## Equilibrium conversion of dilute HCl in dry oxygen

Hydrogen chloride carried by oxygen through an oxidation furnace can react in the gas phase according to

$$4\,\mathrm{HCl}+\mathrm{O_2}\rightleftharpoons 2\,\mathrm{H_2O}+2\,\mathrm{Cl_2}.$$

Let $a$ be the fraction of the supplied HCl that has been converted at equilibrium. For a small HCl fraction in initially dry oxygen, the result to be derived is

$$\frac{a}{1-a}=2\left(K\,\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{1/4},$$

where $K$ is the equilibrium constant of the reaction as written and $p^\circ$ is the standard pressure. The HCl fraction does not appear.

### Premises and conventions

1. The gas is an ideal mixture of HCl, O₂, H₂O and Cl₂. Water is a vapour, and no other species is included.
2. A parcel of gas reaches equilibrium at fixed temperature $T$ and fixed total pressure $P$.
3. The parcel exchanges no hydrogen, chlorine or oxygen with the wafers or the walls.
4. The feed has mole fraction $x$ of HCl and $1-x$ of O₂, with $0<x<4/5$. It contains neither H₂O nor Cl₂.

The upper bound in premise 4 ensures that oxygen remains even at full conversion: $x$ moles of HCl consume $x/4$ moles of O₂, and $1-x-x/4>0$ is equivalent to $x<4/5$.

The chemical potential of species $i$ in the ideal mixture is

$$\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},\qquad p_i=y_iP,$$

with $y_i$ its mole fraction. The standard reaction Gibbs energy and the equilibrium constant are

$$\Delta G^\circ=2\mu^\circ_{\mathrm{H_2O}}+2\mu^\circ_{\mathrm{Cl_2}}-4\mu^\circ_{\mathrm{HCl}}-\mu^\circ_{\mathrm{O_2}},\qquad K=\exp\left(-\frac{\Delta G^\circ}{RT}\right).$$

Both refer to four moles of HCl. The dimensionless total pressure is written $\hat P=P/p^\circ$.

### Mole balance

Take one mole of feed gas. Conversion of the fraction $a$ removes $xa$ moles of HCl. The stoichiometric coefficients then fix the other changes: $xa/4$ moles of O₂ disappear, while $xa/2$ moles each of H₂O and Cl₂ form.

| Species | Initial moles | Moles at conversion $a$ |
|---|---|---|
| HCl | $x$ | $x(1-a)$ |
| O₂ | $1-x$ | $1-x-xa/4$ |
| H₂O | $0$ | $xa/2$ |
| Cl₂ | $0$ | $xa/2$ |
| Total | $1$ | $1-xa/4$ |

The total follows by adding the four entries. It decreases because five moles of reactants give four moles of products. The oxygen mole fraction is therefore

$$y_{\mathrm{O_2}}=\frac{1-x-xa/4}{1-xa/4}=1-\frac{x}{1-xa/4}.$$

The conversion is defined by the present composition relative to the feed. Under premise 3, it makes no difference to the equilibrium composition whether part of the reaction took place upstream at another temperature.

### Equilibrium condition

At fixed $T$ and $P$, equilibrium minimises the Gibbs energy $G$, whose differential is $dG=\sum_i\mu_i\,dn_i$. The table gives

$$dn_{\mathrm{HCl}}=-x\,da,\quad dn_{\mathrm{O_2}}=-\frac{x}{4}\,da,\quad dn_{\mathrm{H_2O}}=dn_{\mathrm{Cl_2}}=\frac{x}{2}\,da.$$

Hence, for one mole of feed,

$$\frac{dG}{da}=\frac{x}{4}\left(2\mu_{\mathrm{H_2O}}+2\mu_{\mathrm{Cl_2}}-4\mu_{\mathrm{HCl}}-\mu_{\mathrm{O_2}}\right).$$

Inserting the chemical potentials and $\Delta G^\circ=-RT\ln K$ yields

$$\frac{dG}{da}=\frac{xRT}{4}\ln\frac{Q}{K},\qquad
Q=\frac{(p_{\mathrm{H_2O}}/p^\circ)^2(p_{\mathrm{Cl_2}}/p^\circ)^2}{(p_{\mathrm{HCl}}/p^\circ)^4(p_{\mathrm{O_2}}/p^\circ)}.$$

The three species other than oxygen enter $Q$ with four powers of pressure in the numerator and four in the denominator. Their common factor $P/(1-xa/4)$ cancels, as does the factor $x$ in their amounts:

$$\frac{p_{\mathrm{H_2O}}^2\,p_{\mathrm{Cl_2}}^2}{p_{\mathrm{HCl}}^4}
=\frac{(xa/2)^2(xa/2)^2}{[x(1-a)]^4}
=\left[\frac{a}{2(1-a)}\right]^4.$$

The reaction quotient becomes

$$Q=\frac{1}{\hat P\,y_{\mathrm{O_2}}}\left[\frac{a}{2(1-a)}\right]^4.$$

As $a$ increases from 0 to 1, the bracket increases from zero without bound. Over the same interval $y_{\mathrm{O_2}}$ decreases but stays positive, because $1-xa/4$ decreases and $x<4/5$. Thus $Q$ increases strictly from zero without bound and equals $K$ at one value of $a$. The derivative $dG/da$ is negative below this value and positive above it, so the value is the minimum of $G$.

Setting $Q=K$ and taking the positive fourth root gives

$$\frac{a}{1-a}=2\left(K\hat P\,y_{\mathrm{O_2}}\right)^{1/4}
=2\left(K\frac{p_{\mathrm{O_2}}}{p^\circ}\right)^{1/4}.$$

In this relation $p_{\mathrm{O_2}}$ is the oxygen pressure at equilibrium. It holds for every $x$ allowed by premise 4. At finite $x$, however, the HCl fraction still acts through $y_{\mathrm{O_2}}$.

### The dilute limit

For $0<a<1$, the denominator $1-xa/4$ lies between $1-x/4$ and 1. The oxygen fraction is consequently bounded by

$$1-\frac{x}{1-x/4}<y_{\mathrm{O_2}}<1-x.$$

Both bounds tend to 1 as $x\to0$, whatever the value of $a$. The equilibrium oxygen pressure therefore tends to the total pressure $P$. With the limiting conversion denoted by $a_0$,

$$\boxed{\frac{a_0}{1-a_0}=2(K\hat P)^{1/4}},\qquad
a_0=\frac{2(K\hat P)^{1/4}}{1+2(K\hat P)^{1/4}}.$$

The second form follows by solving the first for $a_0$. The HCl fraction has disappeared for two reasons: its powers cancel between HCl and the two products, and the oxygen pressure is fixed by the excess oxygen.

The independence applies to the converted fraction. The chlorine pressure itself is

$$p_{\mathrm{Cl_2}}=P\,\frac{xa/2}{1-xa/4},$$

which reduces to $xa_0P/2$ at leading order. At fixed $T$ and $P$, the chlorine pressure in the dilute limit is thus proportional to the HCl fraction.

The fourth root belongs to the reaction written with four HCl. For the halved equation,

$$2\,\mathrm{HCl}+\tfrac12\mathrm{O_2}\rightleftharpoons\mathrm{H_2O}+\mathrm{Cl_2},$$

the standard reaction Gibbs energy is halved and the equilibrium constant is $K'=K^{1/2}$. The same conversion then reads $a_0/(1-a_0)=2(K')^{1/2}\hat P^{1/4}$.

### First correction for a finite HCl fraction

Taking the logarithm of the equilibrium relation at finite $x$ and subtracting its dilute limit gives

$$\ln\frac{a}{1-a}-\ln\frac{a_0}{1-a_0}=\frac14\ln y_{\mathrm{O_2}}.$$

To first order in $x$, the oxygen fraction is $1-x$, so the right side is $-x/4$. On the left,

$$\frac{d}{da}\ln\frac{a}{1-a}=\frac1a+\frac1{1-a}=\frac1{a(1-a)}.$$

Multiplication by $a_0(1-a_0)$ gives the change in conversion:

$$a=a_0-\frac{a_0(1-a_0)}{4}\,x+O(x^2).$$

The correction is negative because the added HCl displaces oxygen at fixed total pressure. The consumption of oxygen by the reaction enters $y_{\mathrm{O_2}}$ at second order in $x$, as the expansion $x/(1-xa/4)=x+x^2a/4+\cdots$ shows.

### Dependence on temperature and pressure

The logarithm of the dilute result is

$$\ln\frac{a_0}{1-a_0}=\ln2+\frac14\ln K+\frac14\ln\hat P.$$

The van 't Hoff equation, $d\ln K/dT=\Delta H^\circ/(RT^2)$, contains the standard reaction enthalpy $\Delta H^\circ$ for four moles of HCl. Differentiation at fixed $P$ gives

$$\frac{\partial a_0}{\partial T}=a_0(1-a_0)\frac{\Delta H^\circ}{4RT^2}.$$

Differentiation at fixed $T$ gives

$$\frac{\partial a_0}{\partial\ln P}=\frac{a_0(1-a_0)}4.$$

For an exothermic reaction, $\Delta H^\circ<0$, the equilibrium conversion rises on cooling. It also rises with oxygen pressure.

### Why the feed must be dry

Replace premise 4 by a feed with $rx$ moles of water vapour for each $x$ moles of HCl, the remainder being oxygen. The amount of water at conversion $a$ is now $x(r+a/2)$, while the amounts of HCl and Cl₂ are unchanged. Repeating the calculation of $Q$ gives

$$\frac{(a/2)^2(r+a/2)^2}{(1-a)^4}=K\hat P\,y_{\mathrm{O_2}}.$$

If $r$ is held fixed as $x\to0$, then $y_{\mathrm{O_2}}\to1$. The left side increases with both $a$ and $r$, so water in the feed lowers the conversion.

To find the initial slope, take the logarithm of the left side and differentiate at $r=0$. The derivative with respect to $r$ is $4/a$, and the derivative with respect to $a$ is $4/[a(1-a)]$. Since the right side is constant in this limit,

$$\left.\frac{da}{dr}\right|_{r=0}=-\frac{4/a_0}{4/[a_0(1-a_0)]}=-(1-a_0).$$

A different limit results if the water mole fraction $w=rx$ is held fixed and positive while $x\to0$. The square root of the equilibrium relation, together with $r+a/2\ge r$, $1-a\le1$ and $y_{\mathrm{O_2}}\le1$, implies

$$\frac{a\,r}{2}\le (K\hat P)^{1/2},\qquad\text{hence}\qquad
a\le\frac{2x}{w}(K\hat P)^{1/2}.$$

The conversion then tends to zero with the HCl fraction. Independence of $x$ in the boxed result thus rests on the dry feed.

### Numerical illustration: a cool exhaust zone

Consider a feed of 0.5 percent HCl in dry oxygen. The exhaust zone is at 500 °C, or 773.15 K, and equilibrium is taken to be reached there. The total pressure and the standard pressure are both 10⁵ Pa, so $\hat P=1$.

The model uses an assumed reaction enthalpy $\Delta H^\circ$ of −115 kJ/mol and an assumed reaction entropy $\Delta S^\circ$ of −130 J/(mol K). Both are values at the exhaust temperature and refer to four moles of HCl. From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$,

$$K=\exp\left(-\frac{\Delta H^\circ-T\Delta S^\circ}{RT}\right),$$

which gives $K$ = 9.53. The dilute formula then gives

- a ratio $a_0/(1-a_0)$ of 3.51,
- a converted fraction $a_0$ of 0.77846.

Solving the equilibrium relation with the full mole balance at the stated HCl fraction gives $a$ = 0.77824. The dilute formula is higher by 2.16 × 10⁻⁴, and the first-order correction $a_0(1-a_0)x/4$ predicts a difference of 2.16 × 10⁻⁴.

With the full solution, the equilibrium partial pressures are 195 Pa for Cl₂, the same for H₂O, and 111 Pa for the remaining HCl. In this model, therefore, 77.8 percent of the supplied HCl is converted at equilibrium in the exhaust zone.

The plot below shows the equilibrium conversion against the HCl fraction $x$ of the dry feed, with the temperature held at 500 °C and the total pressure at 10⁵ Pa. The full solution meets the constant dilute value $a_0$ at small $x$ and first falls along the line of the first-order correction. At larger $x$ it drops well below that line, as less oxygen remains at equilibrium.

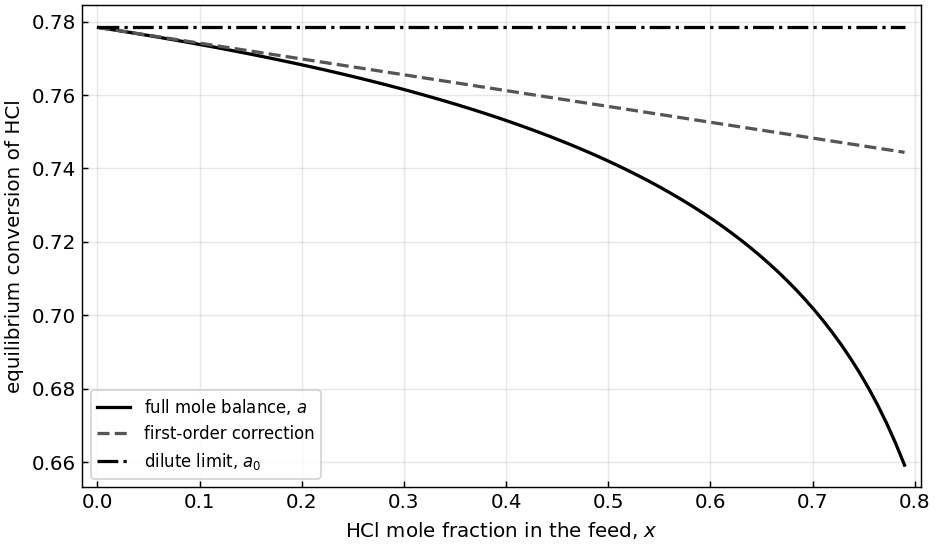

